Dear colleague,

Before you turn the slope of a Lippert--Mataga plot for 9,9$'$-bianthryl into a dipole moment, let me examine one premise of that equation: that the charge moved by the transition acts on the solvent as a point dipole at the centre of the cavity. I shall derive the Stokes shift without this premise, show the step at which it is made, and evaluate the discarded terms for a model of the molecule. In that model the first of them is a quadrupole term. It adds 8.6 per cent to the solvent part of the shift in the most polar solvent considered, and it steepens the plot while leaving it nearly straight.

\paragraph{The premises I keep.}
The solute lies in a spherical cavity with relative permittivity 1 and a radius $a$ that is the same in both states and in all solvents. Its ground and excited states have charge distributions $\rho_g$ and $\rho_e$ of equal total charge, which lie inside the cavity and are not deformed by the solvent. The same two states take part in absorption and emission. The solvent forms no specific bonds to the solute and is a linear dielectric continuum with static relative permittivity $\varepsilon$ and refractive index $n$, where $\varepsilon>n^2\ge1$. Its fast, electronic polarisation follows a transition. Its slow, orientational polarisation is frozen during a transition and reaches equilibrium before each absorption and each emission.

I use SI units. A band position $\tilde\nu$ is a vertical transition energy divided by $hc$, and the Stokes shift is $S=\tilde\nu_{\rm abs}-\tilde\nu_{\rm em}$. Relaxation of the solute's own nuclei is taken to add a constant $S_0$ that does not depend on the solvent.

\paragraph{The response of the continuum.}
Put a charge $q$ at $\mathbf r'$ in the cavity, with the origin at the centre, and give the surroundings a relative permittivity $\kappa$. For $r>r'$ its Coulomb potential is $q/4\pi\varepsilon_0$ times the sum over $l$ of $r'^{\,l}r^{-l-1}P_l(\cos\gamma)$, where $P_l$ is a Legendre polynomial and $\gamma$ is the angle between $\mathbf r$ and $\mathbf r'$. Inside the cavity, add to each radial factor a reaction term $-g_l\,r'^{\,l}r^l/a^{2l+1}$; outside, multiply the radial factor by $t_l$. At $r=a$, continuity of the potential gives $1-g_l=t_l$, and continuity of the normal displacement gives $l+1+lg_l=\kappa(l+1)t_l$. Hence
\begin{equation}
g_l(\kappa)=\frac{(l+1)(\kappa-1)}{(l+1)\kappa+l}.
\end{equation}
For two sets of charges, $\rho=\{q_i\}$ and $\rho'=\{q'_j\}$, the energy of one in the reaction potential of the other is $-\langle\rho,\rho'\rangle_\kappa$, with
\begin{equation}\label{form}
\langle\rho,\rho'\rangle_\kappa=\frac{1}{4\pi\varepsilon_0}\sum_{l=0}^\infty\frac{g_l(\kappa)}{a^{2l+1}}\sum_{i,j}q_iq'_j\,(r_ir'_j)^l\,P_l(\cos\gamma_{ij}).
\end{equation}
This form is symmetric and is linear in each argument. For continuous distributions the sums over charges become integrals.

\paragraph{The shift for any charge distribution.}
Label a state of the slow polarisation by the distribution $\sigma$ with which it would be in equilibrium. To find the free energy of a solute state $\rho_k$ in that environment, charge the cavity in two stages. First build up $\sigma$ slowly, which takes the solvation work $-\frac12\langle\sigma,\sigma\rangle_\varepsilon$. Then add $\tau=\rho_k-\sigma$ with the slow polarisation frozen. The added charge feels the existing reaction potential and its own fast response, so this stage takes $-\langle\sigma,\tau\rangle_\varepsilon-\frac12\langle\tau,\tau\rangle_{n^2}$. With $E_k$ the energy of the isolated solute, completing the square gives
\begin{equation}\label{free}
G_k(\sigma)=E_k-\tfrac12\langle\rho_k,\rho_k\rangle_\varepsilon+\tfrac12\left[\langle\tau,\tau\rangle_\varepsilon-\langle\tau,\tau\rangle_{n^2}\right].
\end{equation}
Absorption takes place at $\sigma=\rho_g$ and emission at $\sigma=\rho_e$. Write $\Delta G=G_e(\rho_e)-G_g(\rho_g)$ and $\Delta\rho=\rho_e-\rho_g$. Apart from the intramolecular relaxation, the two transition energies are $\Delta G+\lambda$ and $\Delta G-\lambda$, where the solvent reorganisation energy is
\begin{equation}
\lambda=\tfrac12\left[\langle\Delta\rho,\Delta\rho\rangle_\varepsilon-\langle\Delta\rho,\Delta\rho\rangle_{n^2}\right].
\end{equation}
The equilibrium solvation energies, fast polarisation included, cancel in the difference, and $S-S_0=2\lambda/hc$. Inserting Eq.~(\ref{form}), we have
\begin{equation}\label{series}
S-S_0=\frac{1}{4\pi\varepsilon_0hc}\sum_{l=1}^\infty\frac{\Delta g_l\,M_l}{a^{2l+1}},\qquad
M_l=\sum_{i,j}q_iq_j\,(r_ir_j)^l\,P_l(\cos\gamma_{ij}),
\end{equation}
in which the $q_i$ now make up $\Delta\rho$. The term $l=0$ is absent because they sum to zero. The solvent enters through
\begin{equation}\label{dg}
\Delta g_l=g_l(\varepsilon)-g_l(n^2)=\frac{(l+1)(2l+1)(\varepsilon-n^2)}{[(l+1)\varepsilon+l]\,[(l+1)n^2+l]}.
\end{equation}

\paragraph{Where the point dipole enters.}
Since $r_ir_jP_1(\cos\gamma_{ij})=\mathbf r_i\cdot\mathbf r_j$, the first strength is $M_1=|\Delta\mu|^2$, with $\Delta\mu=\mu_e-\mu_g$ the vector change of dipole moment. Also $g_1=2f$, where $f(\kappa)=(\kappa-1)/(2\kappa+1)$. The first term of Eq.~(\ref{series}) is therefore
\begin{equation}\label{LM}
S_1=\frac{2\,|\Delta\mu|^2\,\Delta f}{4\pi\varepsilon_0\,hc\,a^3},\qquad
\Delta f=\frac{\varepsilon-1}{2\varepsilon+1}-\frac{n^2-1}{2n^2+1},
\end{equation}
and $S=S_0+S_1$ is the Lippert--Mataga equation. The point-dipole premise is the step that ends the series here. If we contract $\Delta\rho$ towards the centre by a factor $\eta$ and divide its charges by $\eta$ to preserve the dipole, $M_l$ is multiplied by $\eta^{2l-2}$, and all terms after the first vanish as $\eta\to0$. The relation $S-S_0=2\lambda/hc$ was obtained before this step and survives without it.

\paragraph{The first correction.}
For $\Delta\mu\ne0$, divide each term by the first:
\begin{equation}\label{delta}
S-S_0=S_1(1+\delta),\qquad \delta=\sum_{l\ge2}\delta_l,\qquad
\delta_l=R_l\,\frac{M_l}{M_1a^{2l-2}}.
\end{equation}
By Eq.~(\ref{dg}), with $k_l=l/(l+1)$, the ratio $R_l=\Delta g_l/\Delta g_1$ is
\begin{equation}
R_l(\varepsilon,n^2)=\frac{2l+1}{6(l+1)}\,\frac{2\varepsilon+1}{\varepsilon+k_l}\,\frac{2n^2+1}{n^2+k_l}.
\end{equation}
The addition theorem for spherical harmonics turns $M_l$ into a sum of squares,
\begin{equation}
M_l=\frac{4\pi}{2l+1}\sum_{m=-l}^{l}\Big|\sum_iq_ir_i^l\,Y_{lm}(\hat{\mathbf r}_i)\Big|^2 .
\end{equation}
As $R_l$ is positive, no $\delta_l$ is negative. Under the premises kept, Eq.~(\ref{LM}) is thus a lower bound on the solvent part of the shift for a given dipole change and radius.

The correction of lowest order in the size of $\Delta\rho$ relative to $a$ is the quadrupole term,
\begin{equation}\label{first}
\delta_2=R_2\,\frac{M_2}{|\Delta\mu|^2a^2},\qquad
R_2=\frac52\,\frac{(2\varepsilon+1)(2n^2+1)}{(3\varepsilon+2)(3n^2+2)}.
\end{equation}
The fraction $(2\kappa+1)/(3\kappa+2)$ rises from $3/5$ at $\kappa=1$ towards $2/3$ at large $\kappa$, so $9/10<R_2<10/9$ for every solvent admitted. The quadrupole term is proportional to $\Delta f$ within these narrow limits.

\paragraph{A model of bianthryl.}
Represent the two anthracene units by two parallel planes of charge positions, $z=\pm d/2$, each containing the long axis of one unit, with the bond between the units along $z$ and its midpoint at the centre of the cavity. The long axes make a twist angle $\theta$ with each other. The transition moves one electron from one unit to the other, and on each unit the transferred charge has a root-mean-square spread $b$ along the long axis. Four point charges realise this: $+e/2$ at each of $(\pm b,0,d/2)$, and $-e/2$ at each of $(b\cos\theta,b\sin\theta,-d/2)$ and $(-b\cos\theta,-b\sin\theta,-d/2)$. Transfer in the opposite sense reverses every charge and leaves each $M_l$ unchanged.

All four charges lie at the distance $r_0$ from the centre, where $r_0^2=d^2/4+b^2$. The cosine of the angle between two charges of one unit is $x_0=(d^2/4-b^2)/r_0^2$, and between charges of different units it is $x_\pm=(-d^2/4\pm b^2\cos\theta)/r_0^2$. Collecting the sixteen pairs gives
\begin{equation}\label{model}
M_l=e^2r_0^{2l}\left[1+P_l(x_0)-P_l(x_+)-P_l(x_-)\right].
\end{equation}
With the explicit Legendre polynomials this becomes
\begin{equation}
M_1=e^2d^2,\qquad M_2=3e^2b^4\sin^2\theta,\qquad
M_3=\frac{e^2d^2}{16}\left[(d^2-6b^2)^2+60\,b^4\cos^2\theta\right],
\end{equation}
and at $\theta=\pi/2$ the next strength is $M_4=\frac{5}{16}e^2b^4(3d^2-2b^2)^2$. The first correction for the model is then
\begin{equation}\label{result}
\delta_2=3R_2\,\frac{b^4\sin^2\theta}{a^2d^2}.
\end{equation}
It needs both the spread and the twist. At $\theta=0$ the distribution $\Delta\rho$ is odd under inversion, and every even multipole vanishes. In the twisted model the positive charge is drawn out along one direction and the negative charge along another, so their second moments do not cancel.

\paragraph{How large it is.}
I assume $d=0.4$~nm, $b=0.2$~nm, $a=0.6$~nm and $\theta=\pi/2$. The dipole change is then 19.2~D, and the charges lie at $r_0=0.283$~nm, inside the cavity. For the polar aprotic solvents I take four model continua with an assumed common index $n=1.4$ and the assumed permittivities $\varepsilon=5$, 10, 20 and 40. All the numbers that follow belong to this model; none is a measured property of bianthryl or of a named solvent.

To sum the series we need a bound on its tail. Since $k_l\ge1/2$, each of the last two fractions in $R_l$ is at most 2, and $R_l<4/3$. Since $|P_l|\le1$, Eq.~(\ref{model}) gives $M_l\le4e^2r_0^{2l}$. With $s=r_0^2/a^2$, a geometric series yields
\begin{equation}
\sum_{l>L}\delta_l<\frac{16}{3}\,\frac{a^2}{d^2}\,\frac{s^{L+1}}{1-s}.
\end{equation}
I stop at $L=10$, where this bound corresponds to 0.005~cm$^{-1}$ in the most polar solvent.

\begin{center}
\begin{tabular}{cccccc}
\hline
$\varepsilon$ & $\Delta f$ & $S_1$ (cm$^{-1}$) & $\delta_2$ (\%) & $\delta$ (\%) & $S-S_0$ (cm$^{-1}$)\\
\hline
5 & 0.169 & 2899 & 8.42 & 9.97 & 3189\\
10 & 0.233 & 4017 & 8.54 & 10.13 & 4424\\
20 & 0.268 & 4616 & 8.60 & 10.22 & 5088\\
40 & 0.286 & 4927 & 8.64 & 10.27 & 5433\\
\hline
\end{tabular}
\end{center}

In each row the whole correction is about a tenth of the Lippert--Mataga term, and the quadrupole supplies more than four fifths of it. At $\varepsilon=40$ the quadrupole adds 426~cm$^{-1}$ of a total of 506~cm$^{-1}$. The next two terms are $\delta_3=0.32$ per cent and $\delta_4=1.14$ per cent. The octupole is the smaller of these because $d^2$ and $6b^2$ partly cancel in $M_3$.

Equation~(\ref{result}) also tells you how the estimate depends on my assumptions. It varies as the fourth power of the spread: in the same solvent, assumed values of $b=0.15$~nm and $b=0.25$~nm give $\delta_2=2.7$ and 21.1 per cent. With the original spread and $\theta=0$, the quadrupole vanishes and the first correction is the octupole, $\delta_3=5.2$ per cent.

The estimate carries over to a second assignment of the bands. Suppose that absorption leads to a locally excited state, that this state and the ground state both have zero charge density, and that the charge-transfer state forms afterwards and emits. By Eq.~(\ref{free}) the absorption then has no solvent shift, while the emission energy is lowered by $\langle\rho_e,\rho_e\rangle_\varepsilon-\frac12\langle\rho_e,\rho_e\rangle_{n^2}$. Equation~(\ref{series}) holds with another constant and with $g_l(\varepsilon)-\frac12g_l(n^2)$ in place of $\Delta g_l$. Your abscissa becomes $f(\varepsilon)-\frac12f(n^2)$, and for the original geometry at $\varepsilon=40$ the quadrupole term is 8.4 per cent of the dipole term.

\paragraph{What your plot would show.}
Return to the single pair of states and plot the tabulated shifts against $\Delta f$. The two inner points lie 1.5 and 0.8~cm$^{-1}$ below the chord through the outer two, less than a hundredth of the correction itself. A plot that is straight to this precision can therefore contain the whole correction.

Compare the point-dipole line $S_1$ with the quadrupole-corrected shift and the summed series, plotted against $\Delta f$ by varying $\varepsilon$ at fixed $n=1.4$, $d=0.4$~nm, $b=0.2$~nm, $a=0.6$~nm and $\theta=\pi/2$. The summed series, on which the four tabulated solvents are marked, looks as straight as the Lippert--Mataga line but rises about a tenth more steeply. The quadrupole term alone closes most of the gap between them.

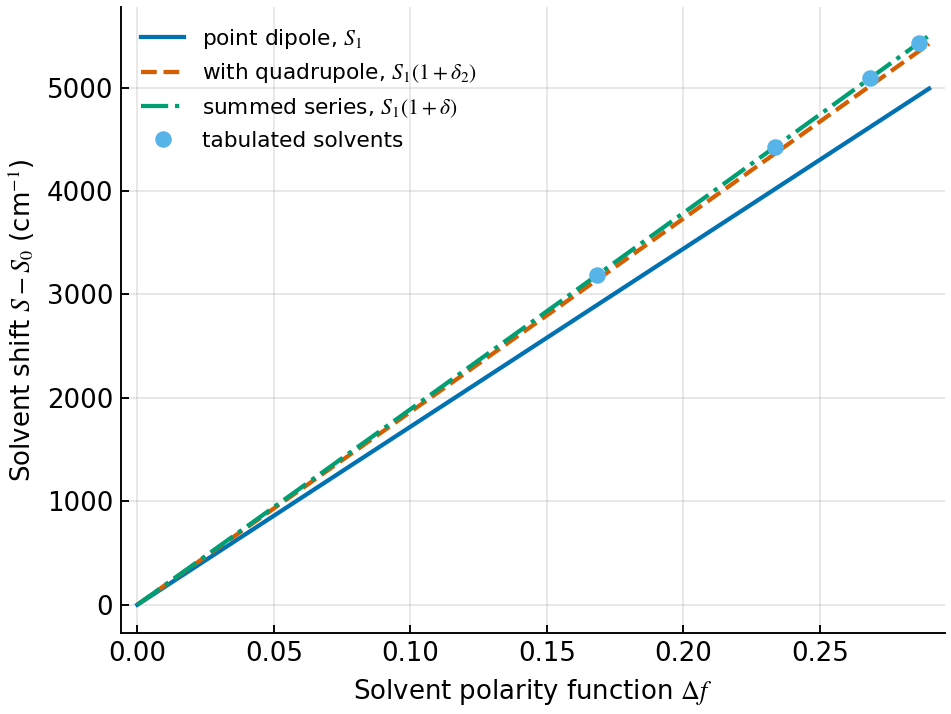

The correction appears in the slope. Between two solvents of equal index and permittivities $\varepsilon_1$ and $\varepsilon_2$, the terms $g_l(n^2)$ cancel. If you read the slope of the chord with Eq.~(\ref{LM}), you obtain an apparent dipole change given by
\begin{equation}
\mu_{\rm app}^2=|\Delta\mu|^2+R_2(\varepsilon_2,\varepsilon_1)\,\frac{M_2}{a^2}+\cdots,
\end{equation}
where $R_2$ is the function in Eq.~(\ref{first}) with $\varepsilon_2$ and $\varepsilon_1$ as its arguments. For the outer two solvents this gives 20.1~D with the quadrupole term and 20.2~D with the summed series, against the 19.2~D put into the model. The point-dipole reading thus overstates the dipole change, and with it the charge-transfer distance $d$, by 5.2 per cent. A point dipole of the correct size in a cavity 3.3 per cent smaller in radius gives the same slope. To separate the correction from the cavity size in this model, you would need the dipole change from an independent source and the radius to better than that margin.

With best regards.